# The half-filled Hubbard dimer: a self-energy pole on the wrong side

The first derivation below is **wrong**. It puts the pole of the bonding self-energy at $-3t$ instead of $+3t$, and it ends with a gap that shrinks as the repulsion grows. A variational bound exposes the error, and parity locates the faulty line. Diagonalisation then gives the exact Green's function, which serves as the reference for a GW calculation at $U=4t$.

## Model and conventions

Two equivalent sites, each with one orbital, share two electrons at zero temperature. With hopping $t>0$ and on-site repulsion $U>0$,

$$H=-t\sum_\sigma\left(d^\dagger_{1\sigma}d_{2\sigma}+d^\dagger_{2\sigma}d_{1\sigma}\right)+U\sum_{i=1,2}n_{i\uparrow}n_{i\downarrow},$$

where $d_{i\sigma}$ removes an electron of spin $\sigma$ from site $i$ and $n_{i\sigma}=d^\dagger_{i\sigma}d_{i\sigma}$. For the numbers we take a model two-site defect in a gate oxide, with an assumed $t$ of 0.5 eV. The benchmark condition $U=4t$ then sets $U$ to 2 eV. All numerical results belong to this model.

The bonding and antibonding orbitals are $b_\sigma=(d_{1\sigma}+d_{2\sigma})/\sqrt2$ and $a_\sigma=(d_{1\sigma}-d_{2\sigma})/\sqrt2$, with energies $\varepsilon_b=-t$ and $\varepsilon_a=+t$. Define $N_\sigma=b^\dagger_\sigma b_\sigma+a^\dagger_\sigma a_\sigma$ and $X_\sigma=b^\dagger_\sigma a_\sigma+a^\dagger_\sigma b_\sigma$. The two site occupations are $(N_\sigma\pm X_\sigma)/2$, so

$$H=-t\sum_\sigma\left(b^\dagger_\sigma b_\sigma-a^\dagger_\sigma a_\sigma\right)+\frac U2\left(N_\uparrow N_\downarrow+X_\uparrow X_\downarrow\right).\tag{1}$$

The operator $X_\sigma$ moves an electron of spin $\sigma$ to the other orbital. We write $|kl\rangle=k^\dagger_\uparrow l^\dagger_\downarrow|0\rangle$, where $k$ and $l$ stand for $b$ or $a$.

The variable $\omega$ is an energy measured from the chemical potential $\mu=U/2$. For the ground state $|\Psi_0\rangle$ of energy $E_0$, the Green's function of orbital $k$ is the Lehmann sum

$$G_k(\omega)=\sum_m\frac{|\langle m|k^\dagger_\uparrow|\Psi_0\rangle|^2}{\omega-(E_m-E_0-\mu)}+\sum_m\frac{|\langle m|k_\uparrow|\Psi_0\rangle|^2}{\omega-(E_0-E_m-\mu)}\tag{2}$$

over eigenstates $|m\rangle$ of energy $E_m$. Poles at positive $\omega$ add an electron, poles at negative $\omega$ remove one, and the numerators are their weights. The retarded function follows from $\omega\to\omega+i0$. The self-energy $\Sigma_k$, which includes the mean-field shift, is defined by the Dyson equation

$$G_k^{-1}(\omega)=\omega+\mu-\varepsilon_k-\Sigma_k(\omega).\tag{3}$$

The particle-hole transformation $d_{1\sigma}\to d^\dagger_{1\sigma}$, $d_{2\sigma}\to-d^\dagger_{2\sigma}$ exchanges $b_\sigma$ with $a^\dagger_\sigma$. At $\mu=U/2$ it leaves $H-\mu N$ unchanged, $N$ being the electron number. Hence

$$G_a(\omega)=-G_b(-\omega),\qquad \Sigma_a(\omega)=U-\Sigma_b(-\omega).\tag{4}$$

The charge gap is $\Delta=E(3)+E(1)-2E_0$, where $E(N)$ is the lowest energy with $N$ electrons.

### A self-energy with one pole

Each calculation below leads to the form

$$\Sigma_b(\omega)=\frac U2+\frac{r}{\omega-p},\qquad r>0.\tag{5}$$

By (3), the poles of $G_b$ then solve $(\omega+t)(\omega-p)=r$:

$$\omega_\pm=\frac{p-t\pm D}{2},\qquad D=\sqrt{(p+t)^2+4r}.\tag{6}$$

The root that tends to $-t$ as $r\to0$ is the quasiparticle, $\omega_{\rm qp}$, and the other root is the satellite. The residues of $G_b$ give them the weights $Z=\tfrac12(1+|p+t|/D)$ and $1-Z$. By (4), the antibonding quasiparticle lies at $-\omega_{\rm qp}$, so the quasiparticle gap is $-2\omega_{\rm qp}$.

## The wrong attempt

**This derivation contains one false step, and its result is wrong.**

**Step 1.** Start from the mean-field state $|bb\rangle$. The term $N_\uparrow N_\downarrow$ in (1) shifts both levels by $U/2$, which leaves them at $-t$ and $+t$ relative to $\mu$. The term $X_\uparrow X_\downarrow$ moves one electron of each spin to the other orbital, with matrix element $U/2$, and an electron-hole pair costs $2t$. Second-order perturbation theory therefore gives the form (5) with $r=U^2/4$.

**Step 2.** The bonding orbital is filled, so a bonding excitation is a hole at $-t$. The hole creates a pair that costs $2t$, which puts the pole at $p=-t-2t=-3t$:

$$\Sigma_b^{\rm wrong}(\omega)=\frac U2+\frac{U^2/4}{\omega+3t}.$$

**Step 3.** With $s=\sqrt{U^2+4t^2}$, equation (6) gives a quasiparticle at $-2t+s/2$, of weight $\tfrac12(1+2t/s)$, and a satellite at $-2t-s/2$.

**Step 4.** The gap is

$$\Delta^{\rm wrong}=4t-\sqrt{U^2+4t^2}=2t-\frac{U^2}{4t}+O(U^4).\tag{7}$$

At $U=4t$ this wrong result is −0.236 eV.

## The symptom

The gap (7) falls as $U$ rises, closes at $U=2\sqrt3\,t$ and is negative beyond that point. At $U=4t$ the bonding quasiparticle thus lies above the antibonding one.

A short bound shows that the gap of (1) cannot fall below $2t$. A single electron has no partner to repel, so its energies are $\pm t$. With three electrons, one spin species fills both orbitals. That species has no net hopping energy and its $X_\sigma$ gives zero, while $N_\uparrow N_\downarrow=2$. The three-electron energies are therefore $U\pm t$, and

$$\Delta=(U-t)+(-t)-2E_0=U-2t-2E_0.\tag{8}$$

The variational principle with the trial state $|bb\rangle$ gives $E_0\le U/2-2t$. Inserting this in (8) yields

$$\Delta\ge2t.\tag{9}$$

Equation (7) violates (9) for every $U>0$. Taking the absolute value does not rescue the benchmark: 0.236 eV is still below the bound of 1 eV.

The occupations give a second symptom. For $0<U<2\sqrt3\,t$, both wrong bonding poles lie at negative $\omega$, so the whole bonding weight is removal weight. The bonding orbital would then hold one electron of each spin with certainty, and the ground state would be $|bb\rangle$. But $H|bb\rangle$ contains the term $(U/2)|aa\rangle$, so $|bb\rangle$ is not an eigenstate.

The lowest sum rules miss the error. Expanding (3) with (5) at large $\omega$ gives

$$G_b=\frac1\omega-\frac{t}{\omega^2}+\frac{t^2+r}{\omega^3}+\frac{r(p-2t)-t^3}{\omega^4}+\dots$$

The coefficients are the moments of the spectrum. Its total weight, mean and variance do not depend on $p$, which first enters the third moment.

## The faulty line

The false step is **Step 2**. Exchanging the two sites leaves $b_\sigma$ unchanged and reverses the sign of $a_\sigma$. A state with $N_a$ antibonding electrons therefore has parity $(-1)^{N_a}$, and $H$ conserves this parity.

A bonding hole in $|bb\rangle$ is an even state. Step 2 couples it to a state in which the remaining electron has been promoted to the antibonding orbital. That state is odd, so the matrix element vanishes.

To find the allowed process, commute $b_\uparrow$ with the interaction part $H_U$ of (1):

$$[b_\uparrow,H_U]=\frac U2\,b_\uparrow N_\downarrow+J,\qquad J=\frac U2\,a_\uparrow X_\downarrow.$$

Since $N_\downarrow=1$, the first term is the mean-field shift. The second-order self-energy is the Lehmann sum (2) with $J$ in place of $k_\uparrow$, evaluated with the mean-field states and energies.

Its removal part vanishes, because $a_\uparrow$ finds no electron in $|bb\rangle$. Its addition part contains one state: $J^\dagger$ adds an antibonding electron at $+t$ and creates a pair of energy $2t$, with amplitude $U/2$. Thus $r=U^2/4$ stands, but

$$p=t+2t=+3t.$$

The process described in Step 2 has odd parity and belongs to $\Sigma_a$.

The side on which the pole lies fixes the sign of the gap correction. To first order in $r$, equation (6) moves the quasiparticle by $-r/(p+t)$. A pole at $+3t$ pushes the bonding level down and opens the gap, whereas a pole at $-3t$ pushes it up and closes the gap.

## The mended derivation

Diagonalising (1) gives the result without perturbation theory. In the even two-electron basis $|bb\rangle$, $|aa\rangle$,

$$H=\begin{pmatrix}U/2-2t&U/2\\U/2&U/2+2t\end{pmatrix}.$$

With $c=\sqrt{U^2+16t^2}$, the lower eigenvalue and its eigenvector are

$$E_0=\frac{U-c}{2},\qquad|\Psi_0\rangle=u|bb\rangle-v|aa\rangle,$$

$$u^2=\frac12\left(1+\frac{4t}{c}\right),\qquad v^2=\frac12\left(1-\frac{4t}{c}\right),$$

where $u$ and $v$ are positive. The four odd two-electron states have energies $0$ (three times) and $U$, all above $E_0$.

This state also has the lowest $E-\mu N$, namely $-(U+c)/2$. The lowest value for one or three electrons is $-U/2-t$, and the empty and full dimers both give $0$.

Each sum in (2) now has one term for the bonding orbital:

- **Removal.** $b_\uparrow|\Psi_0\rangle=u\,b^\dagger_\downarrow|0\rangle$ has energy $-t$. The pole lies at $E_0+t-\mu=t-c/2$, with weight $u^2$.
- **Addition.** $b^\dagger_\uparrow|\Psi_0\rangle=-v\,b^\dagger_\uparrow a^\dagger_\uparrow a^\dagger_\downarrow|0\rangle$ has energy $U+t$. The pole lies at $U+t-E_0-\mu=t+c/2$, with weight $v^2$.

The exact bonding Green's function is therefore

$$\boxed{G_b(\omega)=\frac{\tfrac12(1+4t/c)}{\omega-t+c/2}+\frac{\tfrac12(1-4t/c)}{\omega-t-c/2}}\tag{10}$$

Bring the two terms over a common denominator, using $u^2+v^2=1$, $(u^2-v^2)c/2=2t$ and $c^2/4=4t^2+U^2/4$:

$$G_b(\omega)=\frac{\omega-3t}{(\omega-t)^2-c^2/4}=\frac{\omega-3t}{(\omega+t)(\omega-3t)-U^2/4}.$$

The zero of $G_b$ at $+3t$ becomes the pole of the self-energy. Inverting and using (3) and (4) gives

$$\boxed{\Sigma_b(\omega)=\frac U2+\frac{U^2/4}{\omega-3t},\qquad\Sigma_a(\omega)=\frac U2+\frac{U^2/4}{\omega+3t}}\tag{11}$$

These expressions contain no power of $U$ above the second, and $\Sigma_b$ coincides with the corrected second-order result. Second order is thus exact for the self-energy of the symmetric, half-filled dimer at zero temperature, for any $t>0$ and $U>0$.

By (4), $G_a$ has poles at $-t+c/2$, of weight $u^2$, and at $-t-c/2$, of weight $v^2$. The lowest addition pole is $-t+c/2$ and the highest removal pole is $t-c/2$, so

$$\boxed{\Delta=c-2t=2t+\frac{U^2}{8t}+O(U^4)}\tag{12}$$

This agrees with (8) and satisfies (9), because $c\ge4t$. The $U^2$ term of the wrong gap (7) has the opposite sign and twice the magnitude.

## The size of the error in a GW benchmark

Here GW means one-shot $G_0W_0$, built on the mean-field levels $\pm t$. The bare interaction is $U$ on each site, independent of spin, and it is screened in the random-phase approximation. The Dyson equation is solved without linearisation. The static self-energy is the Hartree term $U$ plus the exchange term $-U/2$, which again totals $U/2$.

The transition between $b$ and $a$ has the site amplitudes $(1,-1)/2$. Its squared overlap with the normalised odd charge pattern $(1,-1)/\sqrt2$ is $1/2$, and it has no overlap with the even pattern. Summing over both spins gives the polarisability of the odd channel:

$$\chi_0(\omega)=2\cdot\frac12\left(\frac1{\omega-2t}-\frac1{\omega+2t}\right)=\frac{4t}{\omega^2-4t^2}.$$

The dynamic part of the screened interaction is then

$$W_c(\omega)=\frac{U}{1-U\chi_0}-U=\frac{4tU^2}{\omega^2-\Omega^2},\qquad\Omega=\sqrt{4t^2+4tU}.$$

This odd mode connects the bonding orbital to the antibonding propagator, with the same squared overlap $1/2$. For real $\omega<t$, the GW convolution along the imaginary axis gives

$$\Sigma_b^{GW}(\omega)-\frac U2=-\frac12\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,\frac{W_c(i\nu)}{\omega+i\nu-t}=\frac{tU^2/\Omega}{\omega-t-\Omega}.$$

Continued to all $\omega$, this has the form (5) with $r=tU^2/\Omega$ and $p=t+\Omega$. Equation (6) yields

$$\Delta^{GW}=\sqrt{(2t+\Omega)^2+\frac{4tU^2}{\Omega}}-\Omega.\tag{13}$$

For the model defect at $U=4t$, the three calculations compare as follows.

| Quantity | Wrong attempt | Exact | GW |
|---|---|---|---|
| Pole $p$ of $\Sigma_b$ (eV) | -1.500 | 1.500 | 2.736 |
| Residue $r$ (eV²) | 1.000 | 1.000 | 0.894 |
| Bonding quasiparticle (eV) | 0.118 | -0.914 | -0.756 |
| Bonding satellite (eV) | -2.118 | 1.914 | 2.992 |
| Quasiparticle weight $Z$ | 0.724 | 0.854 | 0.932 |
| Gap $-2\omega_{\rm qp}$ (eV) | -0.236 | 1.828 | 1.512 |

The slip lowers the reference gap by $\Delta-\Delta^{\rm wrong}=c+s-6t$, which is 2.06 eV, or 113 % of the exact gap. It also moves the bonding satellite from the addition side of the spectrum to the removal side.

Against the exact reference, GW **underestimates** the gap by 0.316 eV, or 17.3 %. For $p>-t$, the gap $D-p+t$ from (6) grows with $r$ and falls with $p$. At $U=4t$, GW has both a smaller residue and a higher pole than (11), and each of these reduces the gap.

Against the wrong reference, GW would appear to **overestimate** the gap by 1.75 eV. The slip thus reverses the sign of the benchmark's verdict, and the error it puts into the reference is 6.5 times the GW error that the benchmark is meant to measure.

The exact and GW gaps rise from the bound $2t$ as the repulsion grows, while the wrong gap falls below it at once and turns negative beyond $U=2\sqrt3\,t$. The figure plots the three gaps against $U/t$ at fixed $t$ of 0.5 eV. At the benchmark $U=4t$, the GW curve lies a little below the exact one but far above the wrong one, so the two references give opposite verdicts.

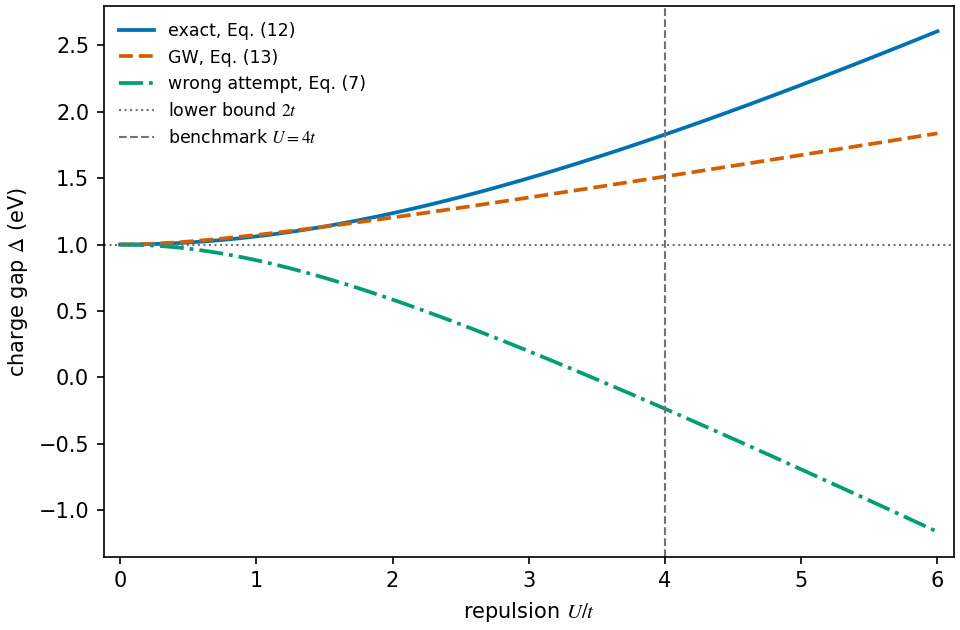

